# Three-electron chain and ring integrals in a two-centre model of LiH

## Problem

I place a Li nucleus at the origin and an H nucleus at $\mathbf d=d\,\mathbf e_z$, and I put one normalised s Gaussian on each:

$$\chi_L(\mathbf r)=N_L\,e^{-\zeta_L r^2},\qquad \chi_H(\mathbf r)=N_H\,e^{-\zeta_H|\mathbf r-\mathbf d|^2},$$

with $N_L=(2\zeta_L/\pi)^{3/4}$ and $N_H=(2\zeta_H/\pi)^{3/4}$. The correlation factor is one dimensionless Gaussian geminal, $f_{ij}=e^{-\gamma r_{ij}^2}$, where $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$. I measure lengths in bohr, $a_0$, and energies in hartree, $E_h$, so that the repulsion of electrons 1 and 2 is $v_{12}=E_h a_0/r_{12}$.

All four parameters below are assumed, and the numerical results belong to this model.

| Parameter | Assumed value |
|---|---|
| Distance of the nuclei, $d$ | 3.0 $a_0$ |
| Exponent on Li, $\zeta_L$ | 0.6 $a_0^{-2}$ |
| Exponent on H, $\zeta_H$ | 0.3 $a_0^{-2}$ |
| Geminal exponent, $\gamma$ | 0.5 $a_0^{-2}$ |

For a multiplicative operator $O$ I define

$$I[O]=\langle\chi_L\chi_L\chi_H|\,O\,|\chi_L\chi_H\chi_H\rangle .$$

Bra and ket are plain orbital products, without antisymmetrisation, with the electrons in the order 1, 2, 3. Electron 1 thus carries $\chi_L^2$, electron 2 the two-centre product $\chi_L\chi_H$, and electron 3 carries $\chi_H^2$.

**(a)** Derive a closed form for the three-electron integral over s Gaussians with geminals on any of the three pairs and one Coulomb operator on the pair 12.

**(b)** Evaluate the chain integral $I[v_{12}f_{23}]$ in hartree and in electronvolts.

**(c)** Evaluate the cyclic integrals $I[v_{12}f_{13}f_{23}]$ (the ring) and $I[f_{12}v_{12}f_{13}f_{23}]$ (the full ring).

**(d)** Check the chain and the ring by integrating out one electron at a time, and obtain the full ring from the ring.

## Solution

### Reducing the orbital products

For positive exponents $p$ and $q$, expanding both sides verifies the Gaussian product rule

$$p|\mathbf r-\mathbf P|^2+q|\mathbf r-\mathbf P'|^2=(p+q)\left|\mathbf r-\frac{p\mathbf P+q\mathbf P'}{p+q}\right|^2+\frac{pq}{p+q}|\mathbf P-\mathbf P'|^2. \tag{1}$$

Exponentiating and integrating over $\mathbf r$ gives

$$\int e^{-p|\mathbf r-\mathbf P|^2-q|\mathbf r-\mathbf P'|^2}\,d^3r=\left(\frac{\pi}{p+q}\right)^{3/2}\exp\left(-\frac{pq}{p+q}|\mathbf P-\mathbf P'|^2\right). \tag{2}$$

By (1), the orbital product of electron $i$ is a constant times one Gaussian $e^{-p_i|\mathbf r_i-\mathbf P_i|^2}$. In my model all three centres lie on the $z$ axis:

| Electron | Exponent $p_i$ | Centre $P_{iz}$ |
|---|---|---|
| 1 | $2\zeta_L$ = 1.20 $a_0^{-2}$ | 0 |
| 2 | $\zeta_L+\zeta_H$ = 0.900 $a_0^{-2}$ | $\zeta_H d/p_2$ = 1 $a_0$ |
| 3 | $2\zeta_H$ = 0.600 $a_0^{-2}$ | $d$ = 3 $a_0$ |

I collect the constants of the three products in

$$N=N_L^3N_H^3\exp\left(-\frac{\zeta_L\zeta_H}{\zeta_L+\zeta_H}\,d^2\right),$$

which has the value 4.572 × 10⁻⁴ $a_0^{-9}$. Each requested integral then takes the form $I=E_ha_0\,NJ$, with

$$J=\int\frac{e^{-Q}}{r_{12}}\,d\tau,\qquad Q=\sum_{i=1}^3p_i|\mathbf r_i-\mathbf P_i|^2+\sum_{i<j}g_{ij}r_{ij}^2 .$$

Here $d\tau=d^3r_1\,d^3r_2\,d^3r_3$, and $g_{ij}$ equals $\gamma$ if the geminal $f_{ij}$ is present and 0 if it is absent. The unit of $J$ is $a_0^8$, so $I$ is an energy.

### (a) The general formula

In this part I allow arbitrary centres $\mathbf P_i$, exponents $p_i>0$ and geminal exponents $g_{ij}\ge0$.

**Completing the square.** With $\mathbf b_i=p_i\mathbf P_i$, expansion of $Q$ gives

$$Q=\sum_{i,j}A_{ij}\,\mathbf r_i\cdot\mathbf r_j-2\sum_i\mathbf b_i\cdot\mathbf r_i+\sum_ip_iP_i^2,$$

$$A=\begin{pmatrix}p_1+g_{12}+g_{13}&-g_{12}&-g_{13}\\-g_{12}&p_2+g_{12}+g_{23}&-g_{23}\\-g_{13}&-g_{23}&p_3+g_{13}+g_{23}\end{pmatrix}.$$

For any nonzero real column $x$,

$$x^TAx=\sum_ip_ix_i^2+\sum_{i<j}g_{ij}(x_i-x_j)^2>0,$$

so the symmetric matrix $A$ is positive definite and has an inverse. I define the centroids $\mathbf C_i$ and the prefactor $K$ by

$$\mathbf C_i=\sum_j(A^{-1})_{ij}\mathbf b_j,\qquad K=\exp\left(\sum_i\mathbf b_i\cdot\mathbf C_i-\sum_ip_iP_i^2\right). \tag{3}$$

In the shifted coordinates $\mathbf y_i=\mathbf r_i-\mathbf C_i$ the linear terms cancel:

$$e^{-Q}=K\exp\Big(-\sum_{i,j}A_{ij}\,\mathbf y_i\cdot\mathbf y_j\Big).$$

This weight is unchanged when all $\mathbf y_i$ change sign together, so $\mathbf C_i$ is the mean position of electron $i$ under it.

**The distribution of $\mathbf r_{12}$.** The Coulomb operator depends on the single vector

$$\mathbf r_{12}=\mathbf R+\sum_iw_i\mathbf y_i,\qquad w=(1,-1,0)^T,\qquad \mathbf R=\mathbf C_1-\mathbf C_2 .$$

I find the distribution of this vector from its Fourier transform, which factorises into three Cartesian parts. In each part an orthogonal transformation diagonalises $A$. Each eigenvalue $\epsilon$ then contributes an integral of the type

$$\int_{-\infty}^{\infty}e^{-\epsilon y^2+i\kappa y}\,dy=\sqrt{\pi/\epsilon}\;e^{-\kappa^2/4\epsilon}.$$

The product of the eigenvalues is $\det A$, and for the $x$ direction the terms $\kappa^2/\epsilon$ add up to $k_x^2\,w^TA^{-1}w$, where $\mathbf k$ is the Fourier variable. Multiplying the three directions, I obtain

$$\int e^{-Q}e^{i\mathbf k\cdot\mathbf r_{12}}\,d\tau=S\,e^{i\mathbf k\cdot\mathbf R-k^2/4\rho},$$

$$S=K\left(\frac{\pi^3}{\det A}\right)^{3/2},\qquad \rho=\frac{1}{w^TA^{-1}w}. \tag{4}$$

Setting $\mathbf k=0$ identifies $S$ as the integral of $e^{-Q}$ without the Coulomb operator. The factor that multiplies $S$ is the Fourier transform of the normalised Gaussian

$$W(\mathbf u)=(\rho/\pi)^{3/2}e^{-\rho|\mathbf u-\mathbf R|^2}.$$

By the uniqueness of the Fourier transform, integrating $e^{-Q}$ over the other six coordinates at fixed $\mathbf r_{12}=\mathbf u$ leaves $S\,W(\mathbf u)$. Hence

$$J=SV,\qquad V=\int\frac{W(\mathbf u)}{u}\,d^3u ,$$

and $V$ is the mean of $1/r_{12}$ under the weight $e^{-Q}$.

**The Coulomb average.** I insert $1/u=(2/\sqrt\pi)\int_0^\infty e^{-t^2u^2}dt$. The integrand is positive, so I may exchange the integrations. Equation (2) then gives

$$V=\frac{2}{\sqrt\pi}\int_0^\infty\left(\frac{\rho}{\rho+t^2}\right)^{3/2}\exp\left(-\frac{\rho t^2R^2}{\rho+t^2}\right)dt .$$

With $s^2=t^2/(\rho+t^2)$ I have $\rho/(\rho+t^2)=1-s^2$ and $dt=\sqrt\rho\,(1-s^2)^{-3/2}ds$, and $s$ runs from 0 to 1. The powers of $1-s^2$ cancel, leaving

$$V=2\sqrt{\frac{\rho}{\pi}}\,F_0(\rho R^2),\qquad F_0(T)=\int_0^1e^{-Ts^2}ds .$$

The Boys function $F_0$ equals $\tfrac12\sqrt{\pi/T}\,\operatorname{erf}\sqrt T$ for $T>0$, and $F_0(0)=1$. The result is

$$\boxed{J=K\left(\frac{\pi^3}{\det A}\right)^{3/2}2\sqrt{\frac{\rho}{\pi}}\;F_0(\rho R^2)} \tag{5}$$

My premises were s Gaussians, $p_i>0$ and $g_{ij}\ge0$. No step required an off-diagonal element of $A$ to vanish, so (5) covers chains and cyclic integrals alike.

**Explicit ingredients.** Expanding the determinant gives

$$\begin{aligned}\det A={}&p_1p_2p_3+g_{12}p_3(p_1+p_2)+g_{13}p_2(p_1+p_3)+g_{23}p_1(p_2+p_3)\\&+(p_1+p_2+p_3)(g_{12}g_{13}+g_{12}g_{23}+g_{13}g_{23}).\end{aligned} \tag{6}$$

The cofactors of the entries 11, 22 and 12 are $A_{22}A_{33}-g_{23}^2$, $A_{11}A_{33}-g_{13}^2$ and $g_{12}A_{33}+g_{13}g_{23}$. The sum of the first two minus twice the third is $\det A/\rho$, so

$$\rho=\frac{\det A}{(p_1+p_2)(p_3+g_{13}+g_{23})+p_3(g_{13}+g_{23})}. \tag{7}$$

### (b) The chain

For $v_{12}f_{23}$ I set $g_{23}=\gamma$ and $g_{12}=g_{13}=0$. The matrix $A$ splits into the single entry $p_1$ and a block for electrons 2 and 3, whose determinant is

$$\Delta=p_2p_3+\gamma(p_2+p_3).$$

Equations (6) and (7) reduce to

$$\det A=p_1\Delta,\qquad \frac1\rho=\frac1{p_1}+\frac{p_3+\gamma}{\Delta}.$$

Inverting the block in (3) gives $\mathbf C_1=\mathbf P_1$ and

$$\mathbf C_2=\mathbf P_2+\frac{\gamma p_3}{\Delta}(\mathbf P_3-\mathbf P_2),\qquad \mathbf C_3=\mathbf P_3-\frac{\gamma p_2}{\Delta}(\mathbf P_3-\mathbf P_2),$$

$$K=\exp\left(-\frac{\gamma p_2p_3}{\Delta}|\mathbf P_3-\mathbf P_2|^2\right).$$

The geminal draws the centroids of electrons 2 and 3 towards each other. Electron 2 thereby moves away from Li, and the distance $R$ in the Boys function exceeds $|\mathbf P_1-\mathbf P_2|$.

I now insert the data.

1. The block determinant is $\Delta$ = 1.290 $a_0^{-4}$, so $\det A$ = 1.548 $a_0^{-6}$ and $(\pi^3/\det A)^{3/2}$ = 89.64 $a_0^9$.
2. The prefactor is $K$ = 0.4329, which gives $S$ = 38.81 $a_0^9$.
3. The centroid of electron 1 stays at the origin, so $R=C_{2z}$ = 1.465 $a_0$.
4. The reduced exponent is $\rho$ = 0.5931 $a_0^{-2}$. The dimensionless argument is $\rho R^2$ = 1.273, and $F_0$ = 0.6986.
5. The mean inverse distance is $V$ = 0.6071 $a_0^{-1}$.

The chain integral $I=E_ha_0\,NSV$ is therefore

$I[v_{12}f_{23}]$ = $E_ha_0$ × (4.572 × 10⁻⁴ $a_0^{-9}$) × (38.81 $a_0^9$) × (0.6071 $a_0^{-1}$) = 0.01077 $E_h$.

With $E_h$ = 27.2114 eV, this is 0.2931 eV.

### (c) The cyclic integrals

The ring has $g_{13}=g_{23}=\gamma$ and $g_{12}=0$. The full ring has all three geminal exponents equal to $\gamma$. The constant $N$ and the vectors $\mathbf b_i$ are the same as for the chain, with $b_{1z}=0$, $b_{2z}$ = 0.900 $a_0^{-1}$ and $b_{3z}$ = 1.80 $a_0^{-1}$, and $\sum_ip_iP_i^2$ = 6.30. I take the centroids and $K$ from (3), the determinant from (6) and $\rho$ from (7), and insert them in (4) and (5).

| Quantity | Chain | Ring | Full ring |
|---|---|---|---|
| $\det A$ in $a_0^{-6}$ | 1.548 | 3.033 | 5.013 |
| $C_{1z}$ in $a_0$ | 0 | 0.4896 | 0.6194 |
| $C_{2z}$ in $a_0$ | 1.4651 | 1.2374 | 1.0718 |
| $C_{3z}$ in $a_0$ | 2.3023 | 1.6647 | 1.6535 |
| $K$ | 0.4329 | 0.1119 | 0.09451 |
| $\rho$ in $a_0^{-2}$ | 0.5931 | 0.7659 | 1.266 |
| $R$ in $a_0$ | 1.4651 | 0.7478 | 0.4524 |
| $F_0(\rho R^2)$ | 0.6986 | 0.8739 | 0.9199 |
| $S$ in $a_0^9$ | 38.81 | 3.658 | 1.454 |
| $V$ in $a_0^{-1}$ | 0.6071 | 0.8629 | 1.168 |
| $I$ in $E_h$ | 0.01077 | 0.001443 | 7.763 × 10⁻⁴ |
| $I$ in meV | 293.1 | 39.28 | 21.12 |

The integrals fall from left to right, because the integrand is positive and each added geminal is smaller than 1 for $r_{ij}>0$. For these data $V$ rises in the same order, so the fall comes from the total weight $S$.

How much does the gap between the chain and the cyclic integrals depend on the geminal exponent? I plot the three integrals from (5) against $\gamma$ on logarithmic axes, keeping $d$ = 3.0 $a_0$, $\zeta_L$ = 0.6 $a_0^{-2}$ and $\zeta_H$ = 0.3 $a_0^{-2}$, and I mark the value $\gamma$ = 0.5 $a_0^{-2}$ used in the table. For small $\gamma$ every geminal tends to 1 and the curves approach each other, whereas for large $\gamma$ the ring and the full ring run almost parallel and fall more steeply than the chain.

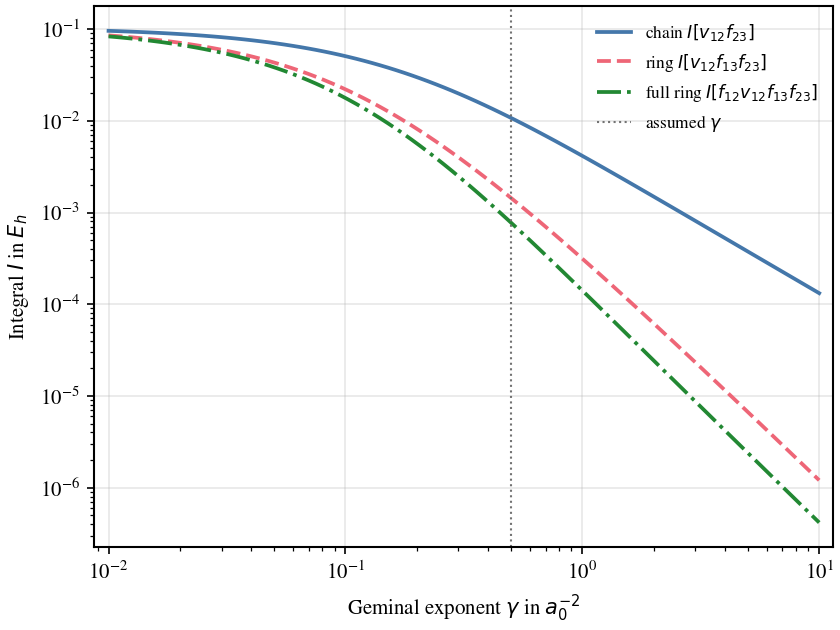

### (d) Checks without the matrix

For the radial reductions I need the angular integral of a displaced Gaussian. Integration over the cosine of the angle between $\mathbf r$ and a fixed vector $\mathbf D\ne0$ gives

$$\int e^{-\lambda|\mathbf r-\mathbf D|^2}d\Omega=\frac{\pi}{\lambda rD}\left[e^{-\lambda(r-D)^2}-e^{-\lambda(r+D)^2}\right]. \tag{8}$$

**Chain.** Electrons 1 and 3 each couple to electron 2 and not to each other, so I integrate them out separately. The shell theorem for the spherical density $\chi_L^2$ and equation (2) for $\chi_H^2$ give

$$\int\frac{\chi_L^2(\mathbf r_1)}{r_{12}}\,d^3r_1=\frac{\operatorname{erf}(\sqrt{p_1}\,r_2)}{r_2},$$

$$\int\chi_H^2(\mathbf r_3)f_{23}\,d^3r_3=\left(\frac{p_3}{p_3+\gamma}\right)^{3/2}e^{-\mu|\mathbf r_2-\mathbf d|^2},\qquad \mu=\frac{p_3\gamma}{p_3+\gamma}.$$

I multiply both by $\chi_L\chi_H$ at $\mathbf r_2$ and apply (8) with $\lambda=\zeta_H+\mu$ = 0.5727 $a_0^{-2}$:

$$I[v_{12}f_{23}]=E_ha_0\,B\int_0^\infty\operatorname{erf}(\sqrt{p_1}\,r)\,e^{-\zeta_Lr^2}\left[e^{-\lambda(r-d)^2}-e^{-\lambda(r+d)^2}\right]dr,$$

$$B=N_LN_H\left(\frac{p_3}{p_3+\gamma}\right)^{3/2}\frac{\pi}{\lambda d}.$$

The prefactor is $B$ = 0.1034 $a_0^{-2}$, and numerical quadrature gives 0.1042 $a_0$ for the radial integral. The result is 0.0107712 $E_h$, in agreement with 0.0107712 $E_h$ from (5).

**Ring.** Electron 3 now couples to both other electrons. With $\sigma=p_3+2\gamma$, equations (1) and (2) give

$$\int e^{-p_3|\mathbf r_3-\mathbf d|^2}f_{13}f_{23}\,d^3r_3=\left(\frac\pi\sigma\right)^{3/2}e^{-m|\mathbf r_1-\mathbf d|^2-m|\mathbf r_2-\mathbf d|^2-\eta r_{12}^2},$$

where $m=p_3\gamma/\sigma$ = 0.1875 $a_0^{-2}$ and $\eta=\gamma^2/\sigma$ = 0.1562 $a_0^{-2}$. Removing electron 3 has thus created a geminal of exponent $\eta$ between electrons 1 and 2.

By (1), electron $i=1,2$ now has the exponent $q_i=p_i+m$, the centre $\mathbf X_i=(p_i\mathbf P_i+m\mathbf d)/q_i$ and the factor $K_i=\exp(-p_im|\mathbf P_i-\mathbf d|^2/q_i)$. I integrate over $\mathbf r_2$ at fixed $\mathbf u=\mathbf r_{12}$ with (2), and then over the directions of $\mathbf u$ with (8):

$$J=K_1K_2\left(\frac{\pi^2}{\sigma(q_1+q_2)}\right)^{3/2}\frac{\pi}{\nu X}\int_0^\infty e^{-\eta u^2}\left[e^{-\nu(u-X)^2}-e^{-\nu(u+X)^2}\right]du .$$

Here $\nu=q_1q_2/(q_1+q_2)$ = 0.6097 $a_0^{-2}$ and $X=|\mathbf X_1-\mathbf X_2|$ = 0.9394 $a_0$. Quadrature gives $J$ = 3.157 $a_0^8$ and $I$ = 0.00144337 $E_h$, in agreement with 0.00144337 $E_h$ from (5).

**Full ring.** The extra geminal $f_{12}$ multiplies the distribution $S\,W(\mathbf u)$ of the ring by $e^{-\gamma u^2}$. By (1) the product is again a Gaussian, with

$$\rho'=\rho+\gamma,\qquad R'=\frac{\rho R}{\rho+\gamma},\qquad S'=S\left(\frac{\rho}{\rho+\gamma}\right)^{3/2}\exp\left(-\frac{\rho\gamma R^2}{\rho+\gamma}\right).$$

The ring values give $\rho'$ = 1.266 $a_0^{-2}$, $R'$ = 0.4524 $a_0$ and $S'$ = 1.454 $a_0^9$. These reproduce the last column of the table in (c), and with it $I[f_{12}v_{12}f_{13}f_{23}]$ = 7.763 × 10⁻⁴ $E_h$.